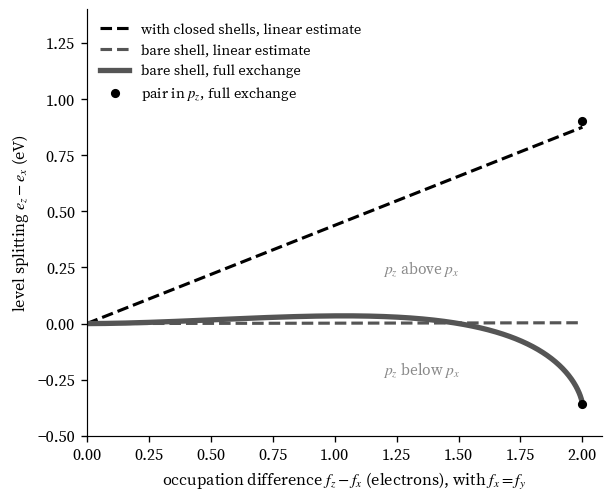

**Exercise**

The figure comes from a density-functional model of a silicon atom whose two outer p electrons are shared among $p_x$, $p_y$ and $p_z$. The numbers of electrons in these orbitals are $f_x$, $f_y$ and $f_z$, and the orbital energies are $e_x$, $e_y$ and $e_z$. The orbital shapes are held fixed. "Bare shell" means that the closed shells (1s, 2s, 2p and 3s) are left out of the exchange potential, an artificial case that isolates the two outer p electrons.

Two effects compete. Repulsion raises $p_z$ relative to $p_x$ by 1.01 eV per electron of occupation difference. Exchange pulls it down.

Leila's own program has reproduced the lower black dot. She considers two explanations:

- **A:** the exchange pull is proportional to the occupation difference.
- **B:** the pull follows the full exchange formula, which gives the solid curve.

She can afford one more bare-shell run, with fractional occupations. Suppose its error may reach 0.1 eV either way.

1. Which occupation difference separates A from B best? Give the three occupations to enter.
2. What does each explanation predict there, and can the run decide?
3. Find the exchange pull at your chosen point and at the dot. What could cause the difference in behaviour?

**Solution**

**1.** Under A, repulsion and exchange are both proportional to the occupation difference, so the splitting is too. Lay a ruler from the origin to the lower dot: that is A's prediction. The vertical distance from ruler to solid curve is greatest at about 1.5, where the curve runs parallel to the ruler.

With $f_x=f_y$ and two electrons in all, $3f_x+1.5=2$. Hence $f_x=f_y=1/6$ and $f_z=5/3$.

**2.** The dot lies at about $-0.36$ eV, so A predicts $0.75\times(-0.36)=-0.27$ eV. The solid curve is crossing zero there, so B predicts about 0 eV. With the error included, A allows $-0.37$ to $-0.17$ eV and B allows $-0.10$ to $+0.10$ eV. The ranges don't overlap, so the run can decide. A splitting near zero would be strong evidence for B.

**3.** The pull is the repulsion minus the splitting:

- at 1.5: $1.01\times1.5-0=1.52$ eV
- at 2: $1.01\times2+0.36=2.38$ eV

The last half electron of difference adds 0.86 eV of pull, but only 0.51 eV of repulsion.

The cause lies in the plane $z=0$, where $p_z$ has no density. As $p_x$ and $p_y$ empty, the bare shell's density there falls to zero. The exchange potential varies as the cube root of density, which changes most steeply near zero. It therefore becomes rapidly shallower just where a $p_x$ electron is concentrated, and $p_x$ rises relative to $p_z$.

The closed shells keep the density in that plane from vanishing, especially 3s, which shares the outer region with the p electrons. Accordingly, the upper dot, calculated with the closed shells included, stays close to the end of its straight line.